\section*{Alignment offset of a floating die on a tilted stage}

A square die that floats on a liquid film, pinned to a pad of the same size, is pulled toward the centre of the pad by the surface tension of the film. When the stage is tilted, gravity acquires a component along the pad, and the die comes to rest where the capillary force balances this load. This page derives the resting offset from hydrostatics and the Young--Laplace law, confirms it by minimising the energy, and evaluates it for a model of a silicon die on molten tin.

\subsection*{Geometry and conventions}

The pad is a square of side $L$. The die has the same side, thickness $t$ and density $\rho$. The film between them has density $\rho_\ell$, surface tension $\gamma$ and height $h$, where $h$ is measured normal to the pad with the die at rest and is treated as given. We write
\begin{equation}
m=\rho L^2 t,\qquad m_\ell=\rho_\ell L^2 h
\label{eq:masses}
\end{equation}
for the mass of the die and the mass of a liquid block that fills the gap.

The coordinates $(X,Y,z)$ are fixed to the stage, with the origin at the centre of the pad. The $z$ axis is normal to the pad and points toward the die, and the $X$ and $Y$ axes are parallel to the pad edges. The stage is tilted about the $Y$ axis by an angle $\alpha$, in radians, with $0\le\alpha<\pi/2$ and with $X$ increasing downhill. In this frame the acceleration of gravity, of magnitude $g$, is
\begin{equation}
\mathbf g=(g\sin\alpha,\;0,\;-g\cos\alpha).
\label{eq:gravity}
\end{equation}
The centre of the underside of the die lies at $(x,0,h)$. The offset $x$ is thus measured along the pad and is positive downhill. The free surface of the film consists of four menisci: a downhill one, an uphill one, and two lateral ones whose contact lines run along $X$. A prime denotes a derivative with respect to $z$.

\subsection*{Premises}

\begin{enumerate}
\item[P1.] \emph{Statics.} Die and liquid are at rest. The liquid is incompressible, and $\rho_\ell$ and $\gamma$ are uniform. The surrounding gas is weightless and has a uniform pressure, from which all pressures are measured.
\item[P2.] \emph{Pinning.} The pad and the underside of the die are rigid and flat and do not touch. The liquid covers both completely, and its contact lines stay on their edges.
\item[P3.] \emph{Translation.} The die is constrained to keep its underside parallel to the pad and its edges parallel to the pad edges. The constraint may exert a couple but exerts no net force. All statements on equilibrium and stability refer to this fixed orientation.
\item[P4.] \emph{Long edges.} The film is thin, $h\ll L$. Each meniscus is described over the whole edge length $L$ by its profile in the plane normal to that edge. Curvature along the edge and the rounding of the four corners are left out.
\item[P5.] \emph{Small slopes.} The slope of every meniscus profile relative to the $z$ axis is small compared with one. Forces and curvatures are kept to first order in the slopes, and areas to second order.
\end{enumerate}

Step 6 turns P5 into a condition on the parameters, and Step 8 removes it for a weightless film.

\subsection*{Step 1: pressure in the film}

A liquid at rest obeys $\nabla p=\rho_\ell\,\mathbf g$. Let $p_d$ be the pressure at the centre of the underside of the die. Integrating from that point with the components in Eq.~\eqref{eq:gravity} gives
\begin{equation}
p(X,z)=p_d+\rho_\ell g\left[(X-x)\sin\alpha+(h-z)\cos\alpha\right].
\label{eq:pressure}
\end{equation}
The pressure rises toward the pad and toward the downhill edge. The term in $X-x$ averages to zero over the underside of the die, so $p_d$ is also the mean pressure on that face. Its value follows from the normal force balance in Step 6.

\subsection*{Step 2: equations of the menisci}

Describe the downhill and uphill menisci by
\begin{equation}
X=\frac L2+u_+(z),\qquad X=-\frac L2+u_-(z),
\end{equation}
so that both displacements $u_\pm$ are positive downhill. By P2 each profile starts on an edge of the pad and ends on the corresponding edge of the die:
\begin{equation}
u_\pm(0)=0,\qquad u_\pm(h)=x.
\label{eq:bc}
\end{equation}

The Young--Laplace law equates the pressure just inside a free surface to $\gamma$ times the sum of its principal curvatures, counted positive where the liquid bulges outward. By P4 this sum reduces to the curvature of the profile. Outward means increasing $X$ on the downhill side and decreasing $X$ on the uphill side, so the two equations have opposite signs:
\begin{equation}
\mp\,\gamma\,\frac{u_\pm''}{\left(1+u_\pm'^2\right)^{3/2}}
=p\!\left(\pm\frac L2+u_\pm,\;z\right).
\label{eq:YL}
\end{equation}

By P5 the denominator is replaced by one. On the right, Eq.~\eqref{eq:pressure} contains $X-x=\pm L/2+(u_\pm-x)$. Because $u_\pm(h)=x$, the magnitude of $u_\pm-x$ is at most $h$ times the largest slope. By P4 and P5 it is therefore small compared with $L/2$, and we drop it. The result is a pair of linear equations,
\begin{equation}
\mp\,\gamma u_\pm''=p_d+\rho_\ell g(h-z)\cos\alpha\pm\frac12\rho_\ell gL\sin\alpha .
\label{eq:linear}
\end{equation}

\subsection*{Step 3: shear and bulge}

Introduce the half sum and the half difference of the displacements,
\begin{equation}
w=\frac{u_++u_-}{2},\qquad b=\frac{u_+-u_-}{2},\qquad u_\pm=w\pm b .
\end{equation}
The slice of liquid at height $z$ has its centre at $X=w(z)$ and has length $L+2b(z)$ along $X$. Thus $w$ describes the shear of the film and $b$ its outward bulge. A change of $w$ moves each slice without changing its area, so it conserves the volume of the liquid at fixed $h$.

Subtracting the two equations \eqref{eq:linear} eliminates $p_d$ and the normal component of gravity. With Eq.~\eqref{eq:bc} we obtain
\begin{equation}
w''=-q,\qquad q=\frac{\rho_\ell gL\sin\alpha}{2\gamma},\qquad w(0)=0,\quad w(h)=x .
\label{eq:weq}
\end{equation}
Adding them eliminates the component of gravity along the pad:
\begin{equation}
-\gamma b''=p_d+\rho_\ell g(h-z)\cos\alpha,\qquad b(0)=b(h)=0 .
\label{eq:beq}
\end{equation}
Each equation is integrated twice, and its two constants are fixed by the boundary values. This gives
\begin{equation}
w(z)=\frac{xz}{h}+\frac q2\,z(h-z),
\label{eq:w}
\end{equation}
\begin{equation}
b(z)=\frac{p_d}{2\gamma}\,z(h-z)+\frac{\rho_\ell g\cos\alpha}{6\gamma}\,z(h-z)(2h-z).
\label{eq:b}
\end{equation}
The first term of $w$ is the uniform shear imposed by the offset of the die. The second is the downhill sag of the film under its own weight. The offset does not appear in $b$.

\subsection*{Step 4: force of the film on the die}

The film acts on the die through the pressure on its underside and through the tension along its four edges. The pressure force is normal to the underside, which by P3 is parallel to the pad, so it has no $X$ component.

Surface tension pulls on a contact line with a force $\gamma$ per unit length. This force is tangent to the free surface, perpendicular to the line, and directed from the line into the surface. The two lateral contact lines run along $X$, so the forces on them have no $X$ component either. On the downhill and uphill edges of the die the direction of the pull, in $(X,z)$ components, is the unit vector
\begin{equation}
\mathbf e_\pm=-\frac{\left(u_\pm'(h),\;1\right)}{\sqrt{1+u_\pm'(h)^2}} .
\label{eq:tangent}
\end{equation}
Each of these edges has length $L$. To first order in the slopes, the force of the film along the pad is therefore
\begin{equation}
F_X=-\gamma L\left[u_+'(h)+u_-'(h)\right]=-2\gamma L\,w'(h).
\label{eq:FX}
\end{equation}
The bulge has cancelled, because it changes the pulls on the two edges by equal and opposite amounts. From Eq.~\eqref{eq:w}, $w'(h)=x/h-qh/2$. Inserting $q$ from Eq.~\eqref{eq:weq} and $m_\ell$ from Eq.~\eqref{eq:masses} gives
\begin{equation}
F_X=-kx+\frac12\,m_\ell g\sin\alpha,\qquad k=\frac{2\gamma L}{h}.
\label{eq:force}
\end{equation}
The film acts as a linear spring of stiffness $k$, and in addition it passes half of its own downhill weight to the die.

\subsection*{Step 5: the resting offset}

The remaining force on the die along $X$ is the component $mg\sin\alpha$ of its weight. The gas pressure is the zero of our pressure scale, and the constraint of P3 adds no net force. Equilibrium thus requires $F_X+mg\sin\alpha=0$, that is,
\begin{equation}
kx_{\mathrm{eq}}=\left(m+\frac{m_\ell}{2}\right)g\sin\alpha .
\label{eq:balance}
\end{equation}
Substituting the masses and the stiffness yields the result,
\begin{equation}
\boxed{\;x_{\mathrm{eq}}=\frac{gLh\sin\alpha}{2\gamma}\left(\rho t+\frac{\rho_\ell h}{2}\right)\;}
\label{eq:result}
\end{equation}
It is positive for $\alpha>0$, so the die rests downhill of the pad centre.

For a small tilt, $\alpha\ll1$, and a light film, $\rho_\ell h\ll2\rho t$, we may replace $\sin\alpha$ by $\alpha$ and drop the second term in the bracket. The offset then reduces to
\begin{equation}
x_0=\frac{\rho g\,t\,L\,h\,\alpha}{2\gamma}.
\label{eq:light}
\end{equation}
The effect of these two further conditions is given by the ratio
\begin{equation}
\frac{x_{\mathrm{eq}}}{x_0}=\frac{\sin\alpha}{\alpha}\left(1+\frac{\rho_\ell h}{2\rho t}\right).
\label{eq:ratio}
\end{equation}

\subsection*{Step 6: normal balance and the size of the slopes}

To first order in the slopes, Eq.~\eqref{eq:tangent} and its counterpart for the lateral edges show that each of the four edges is pulled toward the pad with a force $\gamma L$. The pressure supports these four pulls and the normal component of the weight, so $p_dL^2=mg\cos\alpha+4\gamma L$, or
\begin{equation}
p_d=\rho gt\cos\alpha+\frac{4\gamma}{L}.
\label{eq:pd}
\end{equation}
This pressure is positive, and by Eq.~\eqref{eq:beq} the slope $b'$ then decreases monotonically from the pad to the die. Its end values follow from Eq.~\eqref{eq:b}:
\begin{equation}
b'(0)=\frac{p_dh}{2\gamma}+\frac{\rho_\ell gh^2\cos\alpha}{3\gamma},\qquad
b'(h)=-\frac{p_dh}{2\gamma}-\frac{\rho_\ell gh^2\cos\alpha}{6\gamma}.
\end{equation}
The magnitude of $b'$ is therefore greatest at the pad. The slope $w'$ is linear in $z$, and at $x=x_{\mathrm{eq}}$ its end values are
\begin{equation}
w'(0)=\frac{(m+m_\ell)g\sin\alpha}{2\gamma L},\qquad
w'(h)=\frac{mg\sin\alpha}{2\gamma L}.
\label{eq:wslopes}
\end{equation}
It too is greatest at the pad. By the argument of Step 4 the menisci pull the pad downhill with the force $2\gamma L\,w'(0)$. Equation~\eqref{eq:wslopes} shows that this equals the downhill weight of die and liquid together, as the equilibrium of the two as one body demands.

The largest slope of $u_\pm=w\pm b$ is $s=b'(0)+w'(0)$, reached at the foot of the downhill meniscus. A lateral meniscus is subject to the pressure of Eq.~\eqref{eq:pressure} with $|X-x|\le L/2$, so its slope is at most $b'(0)+qh/2$, which does not exceed $s$. With Eq.~\eqref{eq:pd}, premise P5 becomes
\begin{equation}
s=\frac{2h}{L}+\frac{gh\cos\alpha}{\gamma}\left(\frac{\rho t}{2}+\frac{\rho_\ell h}{3}\right)
+\frac{gL\sin\alpha}{2\gamma}\left(\rho t+\rho_\ell h\right)\ll1 .
\label{eq:slope}
\end{equation}
Equation~\eqref{eq:result} holds under P1--P4 together with this condition. Since $x_{\mathrm{eq}}/h$ is the mean of $w'$ over the gap, it is smaller than $s$, and the condition implies $x_{\mathrm{eq}}\ll h$.

\subsection*{Step 7: energy and stability}

The energy gives a second route to Eq.~\eqref{eq:balance} and decides whether the equilibrium is stable against a shift along $X$. We vary $w$ and $x$ at fixed $h$ and fixed bulge, which conserves the volume by Step 3. To second order in the slopes, the downhill and uphill menisci have the combined area
\begin{equation}
L\int_0^h\left(2+\frac{u_+'^2+u_-'^2}{2}\right)dz
=2Lh+L\int_0^h\left(w'^2+b'^2\right)dz .
\end{equation}
The lateral menisci are sheared along their own contact lines, which leaves their area unchanged.

The slice of liquid at height $z$ has mass $\rho_\ell L^2\,dz$, where the bulge is dropped against $L$ as in Step 2. Moving it downhill by $w$ lowers its potential energy by $gw\sin\alpha$ per unit mass. The die likewise loses $mgx\sin\alpha$. Apart from a constant, the energy is
\begin{equation}
E=\gamma L\int_0^h w'^2\,dz-\rho_\ell gL^2\sin\alpha\int_0^h w\,dz-mgx\sin\alpha .
\label{eq:energy}
\end{equation}

Any profile that satisfies the pinning conditions can be written as $w=xz/h+\delta(z)$ with $\delta(0)=\delta(h)=0$. The cross term in $w'^2$ is proportional to the integral of $\delta'$ over the gap, which vanishes. The integral of $xz/h$ is $xh/2$. The energy therefore splits into a part that depends on $x$ and a part that depends on $\delta$:
\begin{equation}
E=\frac k2\,x^2-\left(m+\frac{m_\ell}{2}\right)gx\sin\alpha
+\int_0^h\left(\gamma L\,\delta'^2-\rho_\ell gL^2\,\delta\sin\alpha\right)dz .
\label{eq:split}
\end{equation}
Setting $\partial E/\partial x=0$ reproduces Eq.~\eqref{eq:balance}. The second derivative is $k>0$, so the offset is stable against a shift along $X$ at fixed height and orientation. Equation~\eqref{eq:split} also explains the factor one half on the liquid mass: when the die moves by $x$, the uniform shear moves the centre of mass of the film by $x/2$.

\subsection*{Step 8: finite slopes for a weightless film}

For $\rho_\ell=0$ the balance can be solved without P5, while P1--P4 are kept. The pressure is then $p_d$ throughout the film, and by Eq.~\eqref{eq:YL} every profile is a circular arc of radius $\gamma/p_d$. The chords of the downhill and uphill arcs are inclined to the $z$ axis by an angle $\varphi$ and have length $h/\cos\varphi$. The chords of the lateral arcs have length $h$. A chord equals twice the radius times the sine of half the angle that it subtends. With half angles $\theta$ for the downhill and uphill arcs and $\theta_0$ for the lateral ones,
\begin{equation}
\tan\varphi=\frac xh,\qquad
\sin\theta=\frac{p_dh}{2\gamma\cos\varphi},\qquad
\sin\theta_0=\frac{p_dh}{2\gamma}.
\label{eq:arcs}
\end{equation}
We take arcs shorter than a semicircle, with $\varphi+\theta<\pi/2$, so that each profile is a single-valued function of $z$.

At either end of an arc the tangent differs from the chord by the half angle. At the die, the downhill tangent is thus inclined to the $z$ axis by $\varphi-\theta$ and the uphill tangent by $\varphi+\theta$. The sines of these angles add to $2\sin\varphi\cos\theta$ and their cosines to $2\cos\varphi\cos\theta$. The force balances along and normal to the pad become
\begin{equation}
2\gamma L\sin\varphi\cos\theta=mg\sin\alpha,
\label{eq:arcX}
\end{equation}
\begin{equation}
p_dL^2=mg\cos\alpha+2\gamma L\left(\cos\varphi\cos\theta+\cos\theta_0\right).
\label{eq:arcZ}
\end{equation}
Define $\varepsilon=\rho gtL\sin\alpha/(2\gamma)$, so that Eq.~\eqref{eq:arcX} reads $\sin\varphi=\varepsilon/\cos\theta$. The offset $h\tan\varphi$ is then
\begin{equation}
x_{\mathrm{arc}}=\frac{h\,\varepsilon}{\sqrt{1-\sin^2\theta-\varepsilon^2}},
\label{eq:xarc}
\end{equation}
with $\theta$ fixed by Eqs.~\eqref{eq:arcs} and \eqref{eq:arcZ}. The numerator is Eq.~\eqref{eq:result} at $\rho_\ell=0$. Expanding the root shows that, for a weightless film, removing P5 multiplies the offset by $1+(\sin^2\theta+\varepsilon^2)/2$ to leading order, a correction of second order in the slopes.

\subsection*{Consequences for die placement}

\emph{Die size.} The load in Eq.~\eqref{eq:balance} grows as $L^2$ and the stiffness as $L$. At fixed thickness, film height and tilt, the offset is therefore proportional to the side of the die.

\emph{Thinning.} The part of the offset due to the die is proportional to $th$, and the part due to the film is proportional to $h^2$. The two are equal at the die thickness
\begin{equation}
t_*=\frac{\rho_\ell h}{2\rho}.
\label{eq:tstar}
\end{equation}
Thinning the die reduces the first part and leaves the second unchanged, whereas lowering the film reduces both. The light-film condition behind Eq.~\eqref{eq:light} is the same as $t\gg t_*$.

\emph{Levelling.} Write Eq.~\eqref{eq:result} as $x_{\mathrm{eq}}=\Lambda\sin\alpha$. For a placement tolerance $x_{\mathrm{tol}}<\Lambda$, the offset stays within the tolerance up to the tilt
\begin{equation}
\alpha_{\mathrm{tol}}=\arcsin\frac{x_{\mathrm{tol}}}{\Lambda},\qquad
\Lambda=\frac{gLh}{2\gamma}\left(\rho t+\frac{\rho_\ell h}{2}\right),
\label{eq:tol}
\end{equation}
provided that Eq.~\eqref{eq:slope} is satisfied up to that tilt.

\subsection*{Numerical illustration: a silicon die on molten tin}

Take a die of side 3 mm and thickness 500 $\mu$m on a square metal pad of the same side. The stage is tilted by 1$^\circ$, and $g$ is 9.81 m/s$^2$. To model silicon on molten tin we assume a die density of 2300 kg/m$^3$, a liquid density of 7000 kg/m$^3$, a surface tension of 0.5 N/m and a film height of 50 $\mu$m. These four values are assumed round parameters, and the results below are those of this model under P1--P5.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Equation & Value \\
\hline
Die mass $m$ & \eqref{eq:masses} & 10.3 mg \\
Film mass $m_\ell$ & \eqref{eq:masses} & 3.15 mg \\
Stiffness $k$ & \eqref{eq:force} & 60 N/m \\
Load $(m+m_\ell/2)g\sin\alpha$ & \eqref{eq:balance} & 2.04 $\mu$N \\
Pressure under the die $p_d$ & \eqref{eq:pd} & 678 Pa \\
Largest slope $s$ & \eqref{eq:slope} & 0.0348 \\
Light-film offset $x_0$ & \eqref{eq:light} & 29.5 nm \\
Offset $x_{\mathrm{eq}}$ & \eqref{eq:result} & 34.0 nm \\
\hline
\end{tabular}
\end{center}

The ratio $h/L$ is 0.0167, and both it and the largest slope are small compared with one, as P4 and P5 require. For the same die on a weightless film, Eqs.~\eqref{eq:arcs}--\eqref{eq:xarc} give a half angle $\theta$ of 0.0339 rad and an offset that exceeds the linear value $h\varepsilon$ by 0.057\,\%.

The weight of the film has a larger effect than this finite-slope correction. The thickness $t_*$ is 76.1 $\mu$m, so the bracket in Eq.~\eqref{eq:ratio} raises the offset by 15.2\,\% above the light-film value.

Compared with the light-film offset $x_0$, which falls in proportion to the die thickness $t$, the full offset $x_{\mathrm{eq}}$ levels off as the die is thinned. The figure shows both against $t$ for $L$ = 3 mm, $h$ = 50 $\mu$m and a tilt of 1$^\circ$, with the same densities and surface tension as above. Below $t_*$ the weight of the film supplies the larger part of the offset, and $x_{\mathrm{eq}}$ approaches the value $m_\ell g\sin\alpha/(2k)$ = 4.49 nm, which no thinning of the die removes.

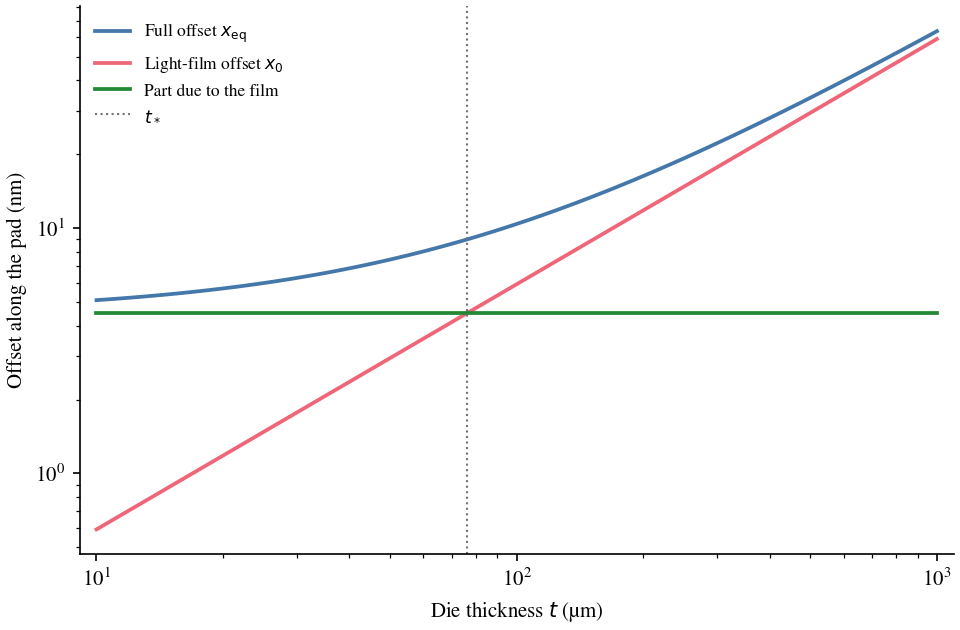

The length $\Lambda$ is 1.95 $\mu$m. A placement tolerance of 100 nm therefore allows a tilt of up to 2.94$^\circ$, at which the largest slope, 0.0363, is still small. At the stated tilt of 1$^\circ$ the model die rests 34.0 nm downhill of the pad centre, within that tolerance.